# Appendix: Three-photon annihilation of slow pairs and the Ore–Powell spectrum

## A.1 Premises and conventions

An electron and a positron, each of mass $m$, annihilate in their centre-of-mass frame at relative speed $v$. We set $\hbar=c=1$, use the metric $(+,-,-,-)$, and write $e^2=4\pi\alpha$ and $r_e=\alpha/m$. A hat denotes contraction with the Dirac matrices, $\hat a=\gamma^\mu a_\mu$. The derivation rests on three premises.

1. The amplitudes are those of the tree diagrams, the lowest order in $\alpha$.
2. The incoming particles are plane waves, with no Coulomb interaction between them.
3. The pair is slow, $v\ll1$, and the leading order in $v$ is kept at fixed photon energies. Both particles then enter the amplitude with the four-momentum $p=(m,\mathbf 0)$.

With spinors normalised to $u^\dagger u=2m$, the flux factor is $4m^2v$. The cross section for annihilation into $N$ identical photons, summed over their polarisations $\lambda$, is

$$
\sigma_Nv=\frac{1}{4m^2\,N!}\int\sum_\lambda|M_N|^2\,d\Phi_N,\qquad
d\Phi_N=(2\pi)^4\delta^4\Big(2p-\sum_ik_i\Big)\prod_i\frac{d^3k_i}{(2\pi)^3\,2\omega_i}. \tag{1}
$$

Photon $i$ has four-momentum $k_i=\omega_i(1,\mathbf n_i)$, and $\theta_{ij}$ is the angle between the unit vectors $\mathbf n_i$ and $\mathbf n_j$. The spatial momenta sum to zero, so for $N=2$ or $3$ they lie in a plane, whose unit normal we call $\boldsymbol\nu$. We use circular polarisations in the radiation gauge, $\epsilon_i=(0,\boldsymbol\epsilon_i)$, with the complex conjugation for an outgoing photon included in the definition:

$$
\boldsymbol\epsilon_i=\frac{\boldsymbol\nu+i\lambda_i\,\mathbf n_i\times\boldsymbol\nu}{\sqrt2},\qquad\lambda_i=\pm1 .
$$

Taking vector and scalar products gives

$$
i\,\mathbf n_i\times\boldsymbol\epsilon_i=\lambda_i\boldsymbol\epsilon_i,\qquad
\boldsymbol\epsilon_i\cdot\boldsymbol\epsilon_j=\tfrac12\,(1-\lambda_i\lambda_j\cos\theta_{ij}). \tag{2}
$$

Let $\boldsymbol\sigma$ be the Pauli matrices and $s_i=\boldsymbol\sigma\cdot\boldsymbol\epsilon_i$. The product rule $(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b)$ and Eq. (2) yield

$$
s_is_j+s_js_i=2\,\boldsymbol\epsilon_i\cdot\boldsymbol\epsilon_j,\qquad
(\boldsymbol\sigma\cdot\mathbf n_i)\,s_i=\lambda_is_i . \tag{3}
$$

## A.2 Reduction to two-component spinors

In the chiral representation, the Dirac matrices and the spinors $u$ of the electron and $w$ of the positron at rest are

$$
\gamma^0=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\boldsymbol\gamma=\begin{pmatrix}0&\boldsymbol\sigma\\-\boldsymbol\sigma&0\end{pmatrix},\quad
u=\sqrt m\begin{pmatrix}\varphi\\\varphi\end{pmatrix},\quad
w=\sqrt m\begin{pmatrix}\chi\\-\chi\end{pmatrix},
$$

where $\varphi$ and $\chi$ are unit two-spinors. For a matrix $X$ with vanishing diagonal blocks and off-diagonal blocks $X_{12}$ and $X_{21}$, it follows that

$$
\bar wXu=m\,\chi^\dagger(X_{21}-X_{12})\,\varphi . \tag{4}
$$

In a diagram with two or three photons, every fermion propagator adjoins an end vertex of the line. If photon $i$ is emitted at that vertex, the denominator is $(p-k_i)^2-m^2=-2m\omega_i$. Since $p\cdot\epsilon_i=0$, the matrices $\hat p$ and $\hat\epsilon_i$ anticommute. The Dirac equations $(\hat p-m)u=0$ and $\bar w(\hat p+m)=0$ then give $(\hat p+m)\hat\epsilon_iu=0$ and $\bar w\hat\epsilon_i(m-\hat p)=0$. Because $k_i\cdot\epsilon_i=0$, the matrices $\hat k_i$ and $\hat\epsilon_i$ anticommute too, and the two ends of the line become

$$
\frac{\hat p-\hat k_i+m}{-2m\omega_i}\,\hat\epsilon_iu=D_iu,\qquad
\bar w\hat\epsilon_i\,\frac{\hat k_i-\hat p+m}{-2m\omega_i}=\bar wD_i,\qquad
D_i=\frac{\hat k_i\hat\epsilon_i}{2m\omega_i}. \tag{5}
$$

The second relation of Eq. (3) brings these matrices to the form

$$
\hat\epsilon_i=\begin{pmatrix}0&-s_i\\s_i&0\end{pmatrix},\qquad
D_i=\frac1{2m}\begin{pmatrix}(1-\lambda_i)s_i&0\\0&-(1+\lambda_i)s_i\end{pmatrix}. \tag{6}
$$

To pass to states of definite total spin, write $\chi^\dagger B\varphi=\operatorname{tr}(B\Pi)$ with $\Pi=\varphi\chi^\dagger$, for any $2\times2$ matrix $B$. A positron with spin state $\eta$ has $\chi=-i\sigma_y\eta^*$, which rotates as $\varphi$ does. A rotation $U$ therefore acts as $\Pi\to U\Pi U^\dagger$. With the normalisation $\operatorname{tr}\Pi^\dagger\Pi=1$, the singlet is the invariant matrix $\Pi=1/\sqrt2$. The triplet states are $\Pi=\boldsymbol\sigma\cdot\boldsymbol\xi/\sqrt2$, where $\boldsymbol\xi$ is a complex unit vector. Hence

$$
\begin{aligned}
\text{singlet:}&\quad\chi^\dagger\varphi\to\sqrt2,&\quad\chi^\dagger s_i\varphi&\to0,\\
\text{triplet:}&\quad\chi^\dagger\varphi\to0,&\quad\chi^\dagger s_i\varphi&\to\sqrt2\,\boldsymbol\epsilon_i\cdot\boldsymbol\xi .
\end{aligned} \tag{7}
$$

## A.3 Two photons

We drop the phase common to all diagrams of a given order. The two orderings of the photons give, by Eqs. (4)–(6),

$$
M_2=e^2\,\bar w\,(\hat\epsilon_2D_1+\hat\epsilon_1D_2)\,u=-e^2\,\chi^\dagger(\lambda_1s_2s_1+\lambda_2s_1s_2)\,\varphi .
$$

Here $\mathbf n_2=-\mathbf n_1$. For $\lambda_2=-\lambda_1$ the two polarisation vectors coincide and the terms cancel. For $\lambda_2=\lambda_1$, Eq. (2) gives $\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2=1$, so that $M_2=-2\lambda_1e^2\chi^\dagger\varphi$.

By Eq. (7) this amplitude vanishes for the triplet, while for the singlet $\sum_\lambda|M_2|^2=16e^4$. The phase space is

$$
\Phi_2=\frac1{(2\pi)^2}\int\frac{4\pi\omega^2\,d\omega}{4\omega^2}\,\delta(2m-2\omega)=\frac1{8\pi}.
$$

Equation (1) then gives the singlet cross section and, with the statistical weight $1/4$, the spin average:

$$
\sigma_2^{\mathrm S}v=4\pi r_e^2,\qquad\bar\sigma_2v=\pi r_e^2 . \tag{8}
$$

## A.4 The three-photon amplitude

There are six diagrams, one for each permutation $(a,b,c)$ of the photons along the fermion line. Equation (5) reduces their sum to

$$
M_3=e^3\sum_{(a,b,c)}\bar w\,\hat\epsilon_c\,\frac{\hat k_c-\hat p+m}{-2m\omega_c}\,\hat\epsilon_b\,\frac{\hat p-\hat k_a+m}{-2m\omega_a}\,\hat\epsilon_a\,u
=e^3\sum_{(a,b,c)}\bar w\,D_c\hat\epsilon_bD_a\,u .
$$

By Eq. (6), the matrix $X=D_c\hat\epsilon_bD_a$ has vanishing diagonal blocks and

$$
X_{12}=\frac{(1-\lambda_c)(1+\lambda_a)}{4m^2}\,s_cs_bs_a,\qquad
X_{21}=-\frac{(1+\lambda_c)(1-\lambda_a)}{4m^2}\,s_cs_bs_a .
$$

The two numerators add up to $2(1-\lambda_a\lambda_c)$, so Eq. (4) gives

$$
M_3=-\frac{e^3}{2m}\sum_{(a,b,c)}(1-\lambda_a\lambda_c)\;\chi^\dagger s_cs_bs_a\,\varphi . \tag{9}
$$

A diagram drops out when its two end photons have equal $\lambda$. In particular, $M_3=0$ when all three $\lambda_i$ are equal. In each of the six remaining configurations one photon differs from the other two. If it is photon 3, the four diagrams with that photon at an end survive, each with $1-\lambda_a\lambda_c=2$. By Eq. (3) their matrices sum to

$$
s_3(s_1s_2+s_2s_1)+(s_1s_2+s_2s_1)s_3=4(\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2)\,s_3 .
$$

Inserting the scalar product from Eq. (2), we obtain

$$
M_3=-\frac{2e^3}{m}\,(1-\cos\theta_{12})\;\chi^\dagger s_3\varphi,\qquad\lambda_1=\lambda_2=-\lambda_3 . \tag{10}
$$

By Eq. (7) this amplitude vanishes for the singlet. For a triplet state,

$$
|M_3|^2=\frac{8e^6}{m^2}\,(1-\cos\theta_{12})^2\,|\boldsymbol\epsilon_3\cdot\boldsymbol\xi|^2 .
$$

The two vectors $\boldsymbol\epsilon_3$ with $\lambda_3=\pm1$ form an orthonormal basis together with $\mathbf n_3$. The sum of $|\boldsymbol\epsilon_3\cdot\boldsymbol\xi|^2$ over them is therefore $1-|\mathbf n_3\cdot\boldsymbol\xi|^2$. Adding the three choices of the differing photon gives

$$
\sum_\lambda|M_3|^2=\frac{8e^6}{m^2}\Big[(1-\cos\theta_{12})^2\big(1-|\mathbf n_3\cdot\boldsymbol\xi|^2\big)+\text{cyclic}\Big]. \tag{11}
$$

## A.5 Phase space

Define $x_i=\omega_i/m$. Energy conservation requires $x_1+x_2+x_3=2$, and the triangle inequalities for the three momenta require $0\le x_i\le1$. Squaring $k_1+k_2=2p-k_3$ gives $2\omega_1\omega_2(1-\cos\theta_{12})=4m(m-\omega_3)$, that is,

$$
1-\cos\theta_{12}=\frac{2(1-x_3)}{x_1x_2}.
$$

The energies thus fix the shape of the momentum triangle and leave its orientation free. The average over orientations replaces $|\mathbf n_i\cdot\boldsymbol\xi|^2$ by $1/3$ for any unit vector $\boldsymbol\xi$. Every triplet state therefore has

$$
\Big\langle\sum_\lambda|M_3|^2\Big\rangle=\frac{64e^6}{3m^2}\,K,\qquad
K=\Big(\frac{1-x_1}{x_2x_3}\Big)^2+\Big(\frac{1-x_2}{x_3x_1}\Big)^2+\Big(\frac{1-x_3}{x_1x_2}\Big)^2 . \tag{12}
$$

In $d\Phi_3$, the momentum delta function removes $\mathbf k_3$. Integration over the orientation turns $d^3k_1\,d^3k_2$ into $8\pi^2\omega_1^2\omega_2^2\,d\omega_1\,d\omega_2\,d\cos\theta_{12}$. At fixed $\omega_1$ and $\omega_2$, the relation $\omega_3^2=\omega_1^2+\omega_2^2+2\omega_1\omega_2\cos\theta_{12}$ gives $\omega_1\omega_2\,d\cos\theta_{12}=\omega_3\,d\omega_3$. The energy delta function removes $\omega_3$, leaving

$$
d\Phi_3=\frac{8\pi^2\,\omega_1\omega_2\omega_3}{(2\pi)^5\,8\,\omega_1\omega_2\omega_3}\,d\omega_1\,d\omega_2=\frac{m^2}{32\pi^3}\,dx_1\,dx_2 .
$$

With $e^6=64\pi^3\alpha^3$, Eq. (1) becomes, for the triplet,

$$
v\,d\sigma_3^{\mathrm T}=\frac1{4m^2\,3!}\,\frac{64e^6}{3m^2}\,\frac{m^2}{32\pi^3}\,K\,dx_1\,dx_2=\frac{16}9\,\alpha r_e^2\,K\,dx_1\,dx_2 . \tag{13}
$$

## A.6 The spectrum and the total cross section

Since $K$ is symmetric in the photons, the energy spectrum is the distribution of $x=x_1$. Put $y=x_2$ and $z=x_3=2-x-y$. At fixed $x$, both $y$ and $z$ run between $1-x$ and $1$, and two elementary integrals are needed:

$$
\int_{1-x}^1\frac{dy}{y}=-\ln(1-x),\qquad\int_{1-x}^1\frac{dy}{y^2}=\frac x{1-x}.
$$

For the first term of $K$, the constraint $y+z=2-x$ gives the partial fractions

$$
\frac1{y^2z^2}=\frac1{(2-x)^2}\Big(\frac1{y^2}+\frac1{z^2}\Big)+\frac2{(2-x)^3}\Big(\frac1y+\frac1z\Big).
$$

This term therefore integrates to $2f(x)$, where

$$
f(x)=\frac{x(1-x)}{(2-x)^2}-\frac{2(1-x)^2\ln(1-x)}{(2-x)^3}.
$$

The other two terms are exchanged by $y\leftrightarrow z$ and have equal integrals. With $1-z=y-(1-x)$, each gives

$$
g(x)=\frac1{x^2}\int_{1-x}^1\Big(1-\frac{1-x}y\Big)^2dy=\frac{2-x}x+\frac{2(1-x)\ln(1-x)}{x^2}.
$$

Thus $\int K\,dy=2F(x)$, where $F=f+g$ is the **Ore–Powell spectrum**:

$$
\boxed{F(x)=\frac{x(1-x)}{(2-x)^2}-\frac{2(1-x)^2\ln(1-x)}{(2-x)^3}+\frac{2-x}x+\frac{2(1-x)\ln(1-x)}{x^2}} \tag{14}
$$

By symmetry, the three terms of $K$ contribute equally to the integral over the whole allowed region, which is therefore $3\int_0^1g\,dx$. When the logarithm is expanded, the pole and the constant term of $g$ cancel:

$$
g(x)=2\sum_{j=2}^\infty\frac{x^{j-1}}{j(j+1)}.
$$

The terms are positive, so the series may be integrated term by term:

$$
\int_0^1g\,dx=2\sum_{j=2}^\infty\Big[\frac1{j^2}-\frac1{j(j+1)}\Big]=2\Big(\frac{\pi^2}6-1-\frac12\Big)=\frac{\pi^2-9}3 .
$$

Hence $\iint K\,dx_1\,dx_2=\pi^2-9$, and the normalised energy distribution of a photon is

$$
\rho(x)=\frac{2F(x)}{\pi^2-9},\qquad0<x<1 . \tag{15}
$$

For small $x$, $f\simeq x/2$ and $g\simeq x/3$, so $F\simeq5x/6$. At the upper end, $F\to1$ as $x\to1$. The mean of $x$ is $2/3$, because the three identically distributed $x_i$ sum to 2.

The plot below shows $\rho(x)$ from Eq. (15), its two parts $2f/(\pi^2-9)$ and $2g/(\pi^2-9)$, and the straight line that follows from $F\simeq5x/6$, with the mean energy marked. The spectrum stays close to this line over most of the range and turns sharply upward only near $x=1$, where it reaches 2.30. This final rise comes from $g$ alone, since $f$ passes through a maximum and vanishes at the endpoint.

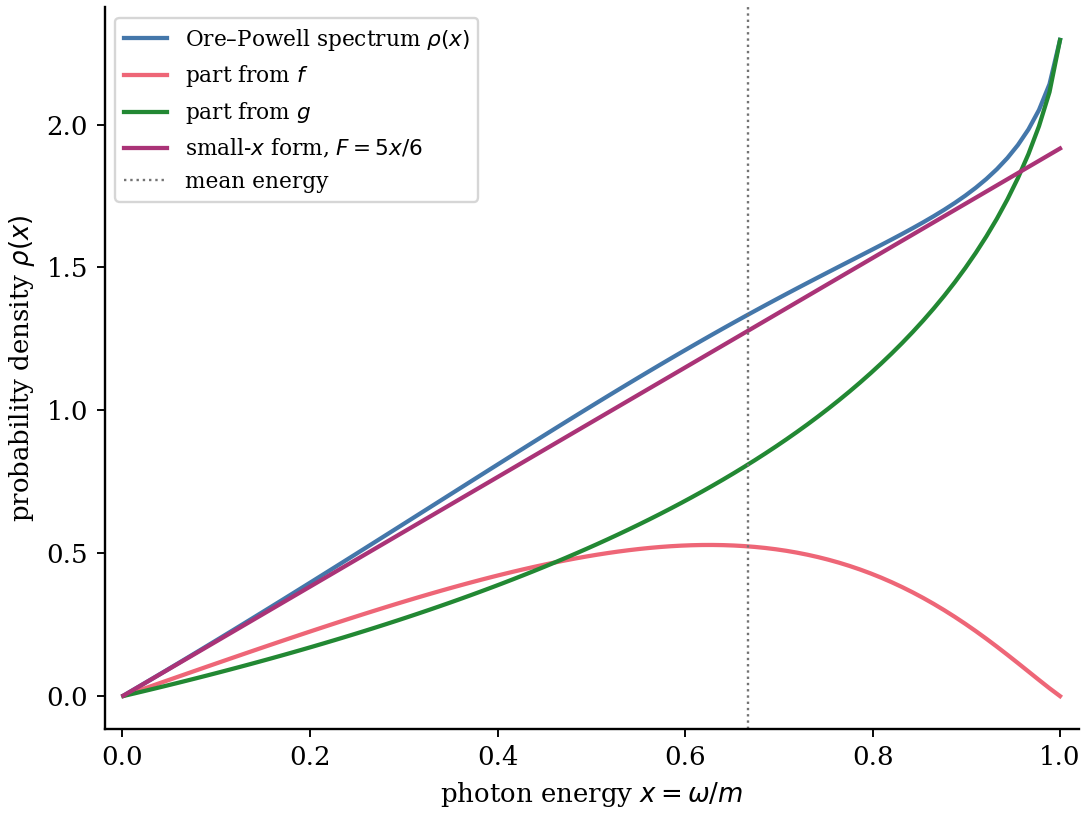

Equation (13) integrates to $\sigma_3^{\mathrm T}v=\tfrac{16}9(\pi^2-9)\alpha r_e^2$. We multiply by the statistical weight $3/4$ of the triplet, restore $c$ and compare with Eq. (8):

$$
\boxed{\bar\sigma_3=\frac43(\pi^2-9)\,\alpha r_e^2\,\frac cv,\qquad\frac{\bar\sigma_2}{\bar\sigma_3}=\frac{3\pi}{4(\pi^2-9)\,\alpha}} \tag{16}
$$

The rate coefficient $\bar\sigma_2v$ is 7.48 × 10⁻¹⁵ cm³/s and $\bar\sigma_3v$ is 2.01 × 10⁻¹⁷ cm³/s. Their ratio is 371.

## A.7 Polarised pairs

Let the electron and positron spins be uncorrelated, with polarisation vectors $\boldsymbol\zeta_\mp=\langle\boldsymbol\sigma_\mp\rangle$, and put $q=\boldsymbol\zeta_-\cdot\boldsymbol\zeta_+$. The singlet projector is $(1-\boldsymbol\sigma_-\cdot\boldsymbol\sigma_+)/4$, so the singlet and triplet probabilities are $(1-q)/4$ and $(3+q)/4$.

Each cross section is a quadratic form in the spin state. The two-photon amplitude vanishes on the triplet, so its form is proportional to the singlet projector. The three-photon amplitude vanishes on the singlet, and by Eq. (12) its direction-integrated square is the same for every triplet state. Its form is therefore proportional to the triplet projector. It follows that $\sigma_2=(1-q)\bar\sigma_2$ and $\sigma_3=(1+q/3)\bar\sigma_3$, and that the direction-integrated spectrum (15) is independent of $q$.

The ratio $R$ of three-photon to two-photon events, and its asymmetry $A$ under reversal of either polarisation, are

$$
R(q)=\frac{3+q}{3(1-q)}\,\frac{\bar\sigma_3}{\bar\sigma_2},\qquad
A=\frac{R(q)-R(-q)}{R(q)+R(-q)}=\frac{4q}{3+q^2}. \tag{17}
$$

## A.8 Illustration: polarised positrons at a magnetised iron surface

We model the surface as a single magnetic domain in which positrons annihilate with independent electrons under the premises of Section A.1, without forming positronium. An assumed number of 8 electrons per atom take part with equal weight, and their density cancels in $R$. The surface atoms are assumed to carry the bulk spin moment of bcc iron, 2.13 $\mu_B$ per atom (compiled value, Ekholm 2018).

Counting one Bohr magneton per unpaired spin gives an electron polarisation $|\boldsymbol\zeta_-|$ of 0.266. It points against the magnetisation, because the electron's charge is negative. The positrons have an assumed polarisation of 0.3 at annihilation, collinear with the magnetisation, so that $|q|$ is 0.0799. Equations (16) and (17) then give:

| Positron polarisation | $q$ | Three-photon events per two-photon event, $R$ |
|---|---|---|
| Against the magnetisation | 0.0799 | 0.00300 |
| Unpolarised | 0 | 0.00269 |
| Along the magnetisation | −0.0799 | 0.00243 |

In this model the three-photon yield is larger when the positron spins point against the magnetisation, and the asymmetry $A$ on reversing the magnetisation is 10.6 %. For both directions the three-photon spectrum ends at $mc^2$, or 511 keV, and has a mean energy of 341 keV. By Eq. (15), a window from 100 keV to 450 keV contains 73.5 % of the photons from three-photon events.